# Charge relaxation mode with Coulomb forces

A density wave of neutral diffusing particles decays at the rate $Dk^2$, where $D$ is the diffusion coefficient and $k$ the wave number. If the particles are charged, the wave also sets up an electric field that drives them back towards uniformity. We derive the resulting relaxation rate and the equilibrium charge fluctuations, first for a bulk conductor and then for a conducting sheet in a dielectric.

## 1. Premises and conventions

We use SI units. The results hold under the following premises.

- **P1. Carriers.** There is one conserved mobile species, with charge $q$, number density $n(\mathbf r,t)$ and mean density $\bar n$. A rigid, uniform background of charge density $-q\bar n$ makes the system neutral. The net charge density is $\rho=q\,\delta n$, with $\delta n=n-\bar n$.
- **P2. Host.** The host is isotropic and at rest. It takes up momentum and heat and keeps the temperature $T$ uniform, so that $n$ is the single dynamical variable. In equilibrium, density profiles have Boltzmann weights.
- **P3. Local free energy.** Apart from the long-range Coulomb energy, the free energy is the integral of a local density $f(n)$. The chemical potential is $\mu=f'(n)$, and $\chi=(\partial n/\partial\mu)_T=1/f''(\bar n)$ is positive. This description is adopted for $k\ell\ll1$, where $\ell=\bar n^{-1/3}$ is the mean carrier spacing.
- **P4. Field.** The field is electrostatic, $\mathbf E=-\nabla\phi$. All polarisation other than that of the mobile carriers is described by a permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that is independent of wave number and frequency.
- **P5. Current.** The particle current responds locally and without delay to the gradient of the electrochemical potential $\mu+q\phi$, with a coefficient $L>0$. It also contains a random part $\boldsymbol\xi$, which is Gaussian, has zero mean and is uncorrelated in space and time.
- **P6. Small fluctuations.** The equations of motion are kept to first order in $\delta n$, and the free energy to second order.

In a periodic box of volume $\Omega$ we expand every field as

$$\delta n(\mathbf r,t)=\Omega^{-1/2}\sum_{\mathbf k\ne0}n_{\mathbf k}(t)\,e^{i\mathbf k\cdot\mathbf r}.$$

The term $\mathbf k=0$ is absent from $\delta n$ because the number of carriers is fixed, and $n_{-\mathbf k}=n_{\mathbf k}^*$ because the density is real. Oscillating quantities vary as $e^{-i\omega t}$. Angular brackets denote equilibrium averages, and the static charge structure factor is defined as

$$S(k)=\langle\rho_{\mathbf k}\rho_{\mathbf k}^*\rangle,\qquad \rho_{\mathbf k}=q\,n_{\mathbf k}.$$

## 2. The relaxation rate in the bulk

### Three equations

Conservation of the carriers (P1) gives the continuity equation for the particle current $\mathbf J$,

$$\partial_t\,\delta n+\nabla\cdot\mathbf J=0. \tag{1}$$

By P5 the current is $\mathbf J=-L\nabla(\mu+q\phi)+\boldsymbol\xi$. By P3 and P6 the chemical potential departs from its mean by $\delta\mu=\delta n/\chi$. The gradient is already of first order, so $L$ is evaluated at $\bar n$. This gives the drift-diffusion equation

$$\mathbf J=-D\,\nabla\delta n+\frac{\sigma}{q}\,\mathbf E+\boldsymbol\xi,\qquad D=\frac{L}{\chi},\qquad \sigma=q^2L. \tag{2}$$

Here $D$ is the collective diffusion coefficient. The coefficient $\sigma$ is the conductivity, since a uniform field drives the mean electric current $q\mathbf J=\sigma\mathbf E$. Eliminating $L$ yields the Einstein relation

$$\sigma=q^2\chi D. \tag{3}$$

The third equation is Poisson's equation, which follows from P1 and P4:

$$-\varepsilon\nabla^2\phi=q\,\delta n. \tag{4}$$

### Solution for one Fourier mode

In Fourier components $\nabla$ becomes $i\mathbf k$, and Eq. (4) reads $\varepsilon k^2\phi_{\mathbf k}=qn_{\mathbf k}$. The electrostatic energy of a carrier in the wave is therefore

$$q\phi_{\mathbf k}=U(k)\,n_{\mathbf k},\qquad U(k)=\frac{q^2}{\varepsilon k^2}. \tag{5}$$

Adding the chemical part $n_{\mathbf k}/\chi$, we find that the electrochemical potential has the component $A(k)\,n_{\mathbf k}$, with the stiffness

$$A(k)=\frac1\chi+U(k). \tag{6}$$

The current is then $\mathbf J_{\mathbf k}=-i\mathbf k\,LA\,n_{\mathbf k}+\boldsymbol\xi_{\mathbf k}$. Inserting it into Eq. (1), $\dot n_{\mathbf k}=-i\mathbf k\cdot\mathbf J_{\mathbf k}$, gives a Langevin equation for each mode:

$$\dot n_{\mathbf k}=-\Gamma(k)\,n_{\mathbf k}+\eta_{\mathbf k},\qquad \Gamma(k)=Lk^2A(k),\qquad \eta_{\mathbf k}=-i\mathbf k\cdot\boldsymbol\xi_{\mathbf k}. \tag{7}$$

The noise has zero mean, so a prepared wave decays on average as $e^{-\Gamma t}$, with relaxation time $\tau(k)=1/\Gamma(k)$. The first term of $A$ contributes $Lk^2/\chi=Dk^2$ to the rate. The second contributes $Lq^2/\varepsilon=\sigma/\varepsilon$, because the factor $k^2$ cancels against the Coulomb kernel. With Eq. (3),

$$\boxed{\frac1{\tau(k)}=\frac\sigma\varepsilon+Dk^2=D\,(k^2+k_s^2),\qquad k_s^2=\frac{q^2}{\varepsilon}\left(\frac{\partial n}{\partial\mu}\right)_T.} \tag{8}$$

We call $k_s$ the screening wave number and $\tau_M=\varepsilon/\sigma$ the Maxwell time. They are related by $Dk_s^2\tau_M=1$. For $k\gg k_s$ the rate approaches that of neutral particles. For $k\ll k_s$ it approaches the nonzero constant $1/\tau_M$, so the spectrum of relaxation rates has a gap.

### The gap and charge conservation

To see where the charge goes, take an unbounded medium with a localised initial excess. Averaged over the noise, Eqs. (1), (2) and (4) combine into

$$\partial_t\rho=D\nabla^2\rho-\rho/\tau_M.$$

The substitution $\rho=e^{-t/\tau_M}g$ turns this into the ordinary diffusion equation for $g$, which conserves the integral of $g$. The total charge of the excess thus falls as $Q(t)=Q(0)\,e^{-t/\tau_M}$.

Now draw a sphere that encloses the excess. By Gauss's law the flux of $\mathbf E$ through it is $Q/\varepsilon$, whatever its radius. The outward conduction current is $\sigma Q/\varepsilon=-dQ/dt$, which accounts for the whole loss. Charge is conserved: the long-range field carries it through every enclosing sphere at the same time.

## 3. The static structure factor

We expand the free energy about the uniform state. The term linear in $\delta n$ drops out because $\int\delta n\,d^3r=0$. The local part at second order and the electrostatic energy remain:

$$\Delta F=\int d^3r\left[\frac{(\delta n)^2}{2\chi}+\frac12\,q\,\delta n\,\phi\right]=\frac12\sum_{\mathbf k\neq0}A(k)\,|n_{\mathbf k}|^2. \tag{9}$$

The second form uses Parseval's theorem and Eq. (5). The stiffness that sets the rate in Eq. (7) therefore also sets the free-energy cost of a fluctuation.

The amplitudes at $\mathbf k$ and $-\mathbf k$ are complex conjugates, so we count each pair once and write $n_{\mathbf k}=(x+iy)/\sqrt2$ with real $x$ and $y$. The pair contributes $A|n_{\mathbf k}|^2=\tfrac12A(x^2+y^2)$ to Eq. (9). Under the Boltzmann weight $e^{-\Delta F/k_BT}$, the variables $x$ and $y$ are independent Gaussians, each of variance $k_BT/A$. Hence

$$S(k)=\frac{q^2}{2}\langle x^2+y^2\rangle=\frac{q^2k_BT}{A(k)}. \tag{10}$$

We define $S_0=q^2k_BT\chi$, the value of Eq. (10) with the Coulomb kernel removed. Inserting Eqs. (5) and (6) gives

$$\boxed{S(k)=S_0\,\frac{k^2}{k^2+k_s^2}.} \tag{11}$$

Since $S_0=\varepsilon k_BT\,k_s^2$, the long-wavelength limit is

$$S(k)\to\varepsilon k_BT\,k^2\qquad(k\ll k_s). \tag{12}$$

The carrier charge and the susceptibility $\chi$ have cancelled. In this limit the cost of a fluctuation is the energy of its electric field.

### The screening cloud

Write Eq. (11) as $S_0[1-k_s^2/(k^2+k_s^2)]$. The three-dimensional Fourier transform of $e^{-k_sr}/(4\pi r)$ is

$$\frac1k\int_0^\infty e^{-k_sr}\sin kr\,dr=\frac1{k^2+k_s^2}.$$

In an unbounded medium the equal-time correlation function is therefore

$$G(r)=\langle\rho(\mathbf r)\rho(0)\rangle=S_0\left[\delta(\mathbf r)-\frac{k_s^2\,e^{-k_sr}}{4\pi r}\right]. \tag{13}$$

The second term is a cloud of opposite charge with range $1/k_s$. Its weight is $k_s^2\int_0^\infty re^{-k_sr}dr=1$, and its second moment is $k_s^2\int_0^\infty r^3e^{-k_sr}dr=6/k_s^2$. It follows that

$$\int G\,d^3r=0,\qquad \int r^2G\,d^3r=-6\,\varepsilon k_BT. \tag{14}$$

These are the Stillinger–Lovett conditions, the first of which expresses complete screening. The shape of the cloud in Eq. (13) involves wave numbers near $k_s$, so P3 covers it when $k_s\ell\ll1$. The two moments equal $S$ and $-\nabla_{\mathbf k}^2S$ as $k\to0$. They follow from Eq. (12) without that restriction.

## 4. The strength of the noise

By P2 and P5 the random current has the covariance

$$\langle\xi_a(\mathbf r,t)\,\xi_b(\mathbf r',t')\rangle=2B\,\delta_{ab}\,\delta(\mathbf r-\mathbf r')\,\delta(t-t'),$$

where $a$ and $b$ are Cartesian indices and the constant $B$ is still to be found. The noise in Eq. (7) then obeys $\langle\eta_{\mathbf k}(t)\eta_{\mathbf k}^*(t')\rangle=2Bk^2\delta(t-t')$. Splitting it as $\eta_{\mathbf k}=(\eta_x+i\eta_y)/\sqrt2$ gives two independent real noises, each of strength $2Bk^2$.

The variable $x$ obeys $\dot x=-\Gamma x+\eta_x$. For additive Gaussian white noise, its probability density $P(x,t)$ satisfies the Fokker–Planck equation

$$\partial_tP=\partial_x\left(\Gamma xP+Bk^2\,\partial_xP\right). \tag{15}$$

In a normalisable stationary state the bracket, which is minus the probability current, is zero. Thus $P\propto\exp(-\Gamma x^2/2Bk^2)$, with variance $Bk^2/\Gamma=B/(LA)$. By P2 this must equal the Boltzmann variance $k_BT/A$. The stiffness cancels, leaving

$$B=Lk_BT. \tag{16}$$

One value of $B$ thus brings every mode to equilibrium. The random electric current $q\boldsymbol\xi$ has the strength $2q^2B=2\sigma k_BT$, which contains neither $\varepsilon$ nor $k$. At given $L$, the Coulomb force changes the restoring term of the Langevin equation and leaves its noise unchanged.

## 5. Time correlations and linear response

### The spectrum

For $t>0$, Eq. (7) integrates to

$$n_{\mathbf k}(t)=e^{-\Gamma t}n_{\mathbf k}(0)+\int_0^te^{-\Gamma(t-t')}\eta_{\mathbf k}(t')\,dt'.$$

We multiply by $q^2n_{\mathbf k}^*(0)$ and average. The integral drops out, because the noise at later times is independent of the initial amplitude. Stationarity extends the result to negative times:

$$C(k,t)=\langle\rho_{\mathbf k}(t)\rho_{\mathbf k}^*(0)\rangle=S(k)\,e^{-\Gamma(k)|t|}. \tag{17}$$

The product of the rate in Eq. (7) and the variance in Eq. (10) is independent of the stiffness:

$$\Gamma(k)\,S(k)=\sigma k_BT\,k^2,\qquad\text{or}\qquad\frac{S(k)}{S_0}=\frac{Dk^2}{\Gamma(k)}. \tag{18}$$

The Coulomb force therefore speeds up a mode by the same factor by which it reduces the variance of that mode. The Fourier transform of $e^{-\Gamma|t|}$ is $2\Gamma/(\omega^2+\Gamma^2)$, so the dynamic structure factor is

$$S(k,\omega)=\int_{-\infty}^{\infty}e^{i\omega t}C(k,t)\,dt=\frac{2\sigma k_BT\,k^2}{\omega^2+\Gamma(k)^2}. \tag{19}$$

This is a Lorentzian centred at zero frequency, with half width $\Gamma(k)$ at half maximum.

### Response to an applied potential

Let external charges create a potential $\phi^{\rm ext}$ in the host, with wave vector $\mathbf k$ and frequency $\omega$. It adds $q\phi^{\rm ext}$ to the electrochemical potential. The average of Eq. (7) becomes $(\Gamma-i\omega)\,n_{\mathbf k}=-Lk^2q\,\phi^{\rm ext}$, so the induced charge is

$$\rho_{\mathbf k}=-R(k,\omega)\,\phi^{\rm ext},\qquad R(k,\omega)=\frac{\sigma k^2}{\Gamma(k)-i\omega}. \tag{20}$$

The imaginary part is $\operatorname{Im}R=\sigma k^2\omega/(\omega^2+\Gamma^2)$. Comparison with Eq. (19) gives $S(k,\omega)=(2k_BT/\omega)\operatorname{Im}R$, which is the classical fluctuation–dissipation theorem.

The total potential is the applied one plus $\rho_{\mathbf k}/(\varepsilon k^2)$. Using Eq. (8),

$$\frac{\phi^{\rm tot}}{\phi^{\rm ext}}=1-\frac{\sigma/\varepsilon}{\Gamma-i\omega}=\frac{Dk^2-i\omega}{\Gamma-i\omega}.$$

The longitudinal permittivity of host and carriers together, defined as $\varepsilon_L=\varepsilon\,\phi^{\rm ext}/\phi^{\rm tot}$, is then

$$\varepsilon_L(k,\omega)=\varepsilon+\frac{\sigma}{Dk^2-i\omega}. \tag{21}$$

At $\omega=0$ it reduces to the screening form $\varepsilon(1+k_s^2/k^2)$. As $k\to0$ at fixed frequency it becomes the conductor form $\varepsilon+i\sigma/\omega$. It is zero at $\omega=-i\Gamma(k)$, so the relaxation mode is the longitudinal field that can exist without an external source.

### Coupling to pairs of modes

Consider a variable quadratic in the charge density, $W=\sum_{\mathbf k}w(k)\,|\rho_{\mathbf k}|^2$, with real weights $w(k)$ confined to the range of P3. The amplitudes are Gaussian, because they obey a linear equation with Gaussian noise. Wick's theorem then factorises the four-point average. The pairings $\mathbf k'=\mathbf k$ and $\mathbf k'=-\mathbf k$ each contribute $C(k,t)^2$, so for $\delta W=W-\langle W\rangle$ and $t\ge0$,

$$\langle\delta W(t)\,\delta W(0)\rangle=2\sum_{\mathbf k}w^2S^2e^{-2\Gamma t}\le\langle\delta W^2\rangle\,e^{-2t/\tau_M}. \tag{22}$$

The inequality uses $\Gamma\ge1/\tau_M$. In the bulk, coupling to a pair of charge modes therefore produces no power-law tail in time.

## 6. A conducting sheet in a dielectric

Now confine the carriers and their background to the plane $z=0$, taken to have zero thickness. The half-spaces above and below are insulators with permittivities $\varepsilon_+$ and $\varepsilon_-$, and they contain no other mobile charge. Premises P1 to P6 apply within the plane, with the box volume replaced by an area and the carrier spacing by $\ell_2=\bar n_2^{-1/2}$. A subscript 2 marks the quantities of the sheet. Densities are per unit area, $\sigma_2=q^2L_2$ is the sheet conductance and $D_2=L_2/\chi_2$.

### The Coulomb kernel of the sheet

The current is confined to two dimensions, while the field extends into three. Off the plane the potential obeys Laplace's equation. For an in-plane wave vector $\mathbf k$, the solution that is continuous at $z=0$ and decays on both sides is $\phi_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}e^{-k|z|}$.

The displacement field points away from the plane on each side, with normal components of amplitude $\varepsilon_+k\phi_{\mathbf k}$ and $\varepsilon_-k\phi_{\mathbf k}$. By Gauss's law their sum equals the areal charge density:

$$(\varepsilon_++\varepsilon_-)\,k\,\phi_{\mathbf k}=q\,n_{\mathbf k}.$$

For the sheet we let $\varepsilon$ denote the mean $(\varepsilon_++\varepsilon_-)/2$, which is the host permittivity when both sides are alike. Then

$$U_2(k)=\frac{q^2}{2\varepsilon k}. \tag{23}$$

### Rate and structure factor

The steps that led to Eqs. (7) and (10) used the relation $q\phi_{\mathbf k}=U(k)n_{\mathbf k}$, but neither the form of $U$ nor the dimension of space. They carry over with $A_2=1/\chi_2+U_2$. The rate $\Gamma_2=L_2k^2A_2$ is

$$\boxed{\frac1{\tau_2(k)}=\frac{\sigma_2k}{2\varepsilon}+D_2k^2=D_2\,k\,(k+k_2),\qquad k_2=\frac{q^2\chi_2}{2\varepsilon}.} \tag{24}$$

With $S_{0,2}=q^2k_BT\chi_2$, the structure factor is

$$S_2(k)=S_{0,2}\,\frac{k}{k+k_2}\;\to\;2\varepsilon k_BT\,k\qquad(k\ll k_2). \tag{25}$$

Equations (16) to (20) follow as before, with the sheet quantities in place of the bulk ones. The kernel now cancels one power of $k$ instead of two, and the gap closes. For $k\ll k_2$ the rate is $vk$, where

$$v=\frac{\sigma_2}{2\varepsilon}=D_2k_2$$

has the dimension of a velocity.

### Spreading of a localised excess

Place a small excess of $N$ carriers at the origin of an unbounded sheet. Each Fourier component decays with the rate in Eq. (24). The angular part of the inverse transform gives the Bessel function $J_0$, so the mean profile is

$$\delta n(r,t)=\frac{N}{2\pi}\int_0^\infty k\,J_0(kr)\,e^{-vkt-D_2k^2t}\,dk.$$

For $vt\gg\ell_2$ the exponential confines the integrand to the range of P3. We substitute $u=vkt$ and define $b=r/(vt)$ and $s=D_2/(v^2t)$, which gives

$$\delta n=\frac{N}{2\pi v^2t^2}\int_0^\infty u\,J_0(bu)\,e^{-u-su^2}\,du.$$

Since $|J_0|\le1$ and $0\le1-e^{-su^2}\le su^2$, setting $s=0$ changes the integral by at most $s\int_0^\infty u^3e^{-u}du=6s$. This bound tends to zero at long times.

The remaining integral follows from the Laplace transform $\int_0^\infty J_0(bu)e^{-pu}du=(p^2+b^2)^{-1/2}$. Applying $-\partial/\partial p$ at $p=1$ gives $(1+b^2)^{-3/2}$. Thus, for $t\to\infty$ at fixed $r/(vt)$,

$$\delta n(r,t)\simeq\frac{N}{2\pi}\,\frac{vt}{(r^2+v^2t^2)^{3/2}}. \tag{26}$$

This profile integrates to $N$ over the plane. Its width grows as $vt$, and its central value falls as $t^{-2}$.

## 7. Numerical illustration: a model oxide at 1000 K

We take a model memory oxide of the yttria-stabilised zirconia kind, held at 1000 K. Its carriers are oxygen vacancies, and its immobile dopants form the compensating background. All its material parameters are assumed values, so the results below belong to the model.

The vacancies have an assumed charge of 2 $e$, where $e$ is the elementary charge. They occupy an assumed fraction $c$ = 0.04 of the oxygen sites, whose assumed density is $N_s$ = 6 × 10²² cm⁻³. We further assume $\varepsilon_r$ = 30 and $D$ = 5 × 10⁻⁷ cm²/s.

For the local free energy we assume an ideal lattice gas with at most one vacancy per site. With $c=n/N_s$,

$$f=N_sk_BT\,[c\ln c+(1-c)\ln(1-c)].$$

Differentiating with respect to $n$ gives $\mu=k_BT\ln[c/(1-c)]$, and differentiating again gives

$$\chi=\frac{N_s\,c\,(1-c)}{k_BT}.$$

**Bulk.** The susceptibility is $\chi$ = 2.67 × 10²² eV⁻¹ cm⁻³, and Eq. (3) gives $\sigma$ = 0.857 S/m. The Maxwell time is then $\tau_M$ = 0.310 ns, and the screening length from Eq. (8) is $1/k_s$ = 0.125 nm. This is shorter than the carrier spacing, $\ell$ = 0.747 nm. Every wave number allowed by P3 therefore satisfies $k\ll k_s$, and the bulk modes of this model lie in the regime of the gap and of Eq. (12).

**Sheet.** Next we confine the vacancies to one plane, with an assumed site density of 1.5 × 10¹⁵ cm⁻², inside an insulator of the same permittivity. We assume the same $c$ and $D_2=D$. The lattice-gas formula with the areal site density gives $\chi_2$, and from it $\sigma_2$ = 2.14 × 10⁻¹⁰ S. Equation (24) gives $1/k_2$ = 0.124 nm and $v$ = 0.403 m/s. The carrier spacing is $\ell_2$ = 1.29 nm.

The table evaluates Eqs. (8), (11), (24) and (25) at three wavelengths $2\pi/k$. At the shortest, $k\ell$ = 0.047 and $k\ell_2$ = 0.081, both below one tenth. The second column is the relaxation time of neutral particles with the same $D$.

| Wavelength (nm) | $1/(Dk^2)$ (ns) | Bulk $\tau$ (ns) | Sheet $\tau_2$ (ns) | Bulk $S/S_0$ | Sheet $S_2/S_{0,2}$ |
|---|---|---|---|---|---|
| 100 | 5070 | 0.310 | 39.2 | 6.12 × 10⁻⁵ | 0.00773 |
| 1000 | 5.07 × 10⁵ | 0.310 | 394 | 6.12 × 10⁻⁷ | 7.79 × 10⁻⁴ |
| 10000 | 5.07 × 10⁷ | 0.310 | 3950 | 6.12 × 10⁻⁹ | 7.79 × 10⁻⁵ |

From the first row to the last, the wavelength grows by a factor of 100. The relaxation time grows by a factor of 10000 for neutral particles, 101 in the sheet and 1.00006 in the bulk. These factors reflect the three long-wavelength rates $Dk^2$, $vk$ and $\sigma/\varepsilon$. In each row, as Eq. (18) requires, the reduced structure factor equals the relaxation time of the charged system divided by that of the neutral one.

Compared with neutral particles of the same $D$ = 5 × 10⁻⁷ cm²/s, the vacancies relax faster in the sheet and faster still in the bulk, as the plot of relaxation time against wavelength shows for $T$ = 1000 K, $c$ = 0.04 and $\varepsilon_r$ = 30. On the logarithmic axes the neutral time has slope 2, the sheet time of Eq. (24) has a slope close to 1, and the bulk time of Eq. (8) stays flat at the Maxwell time, $\tau_M$ = 0.310 ns.

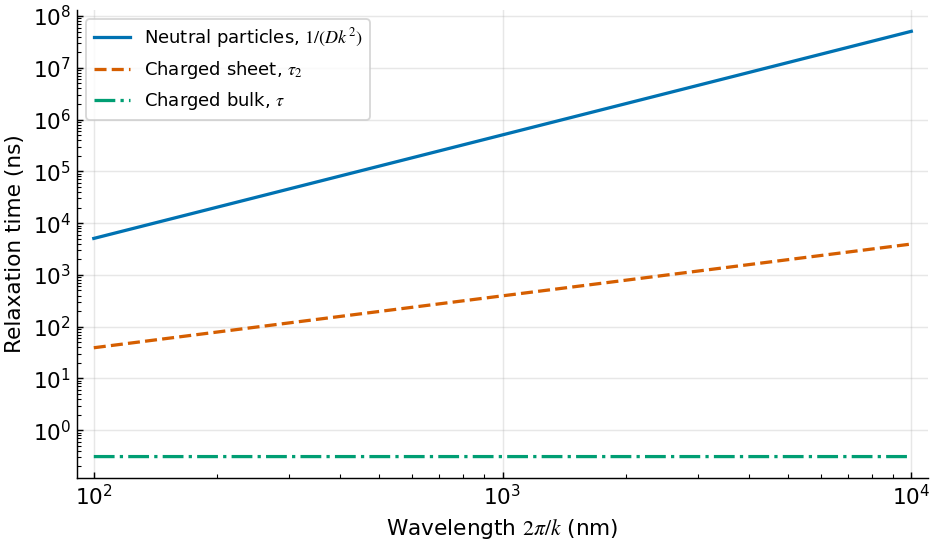

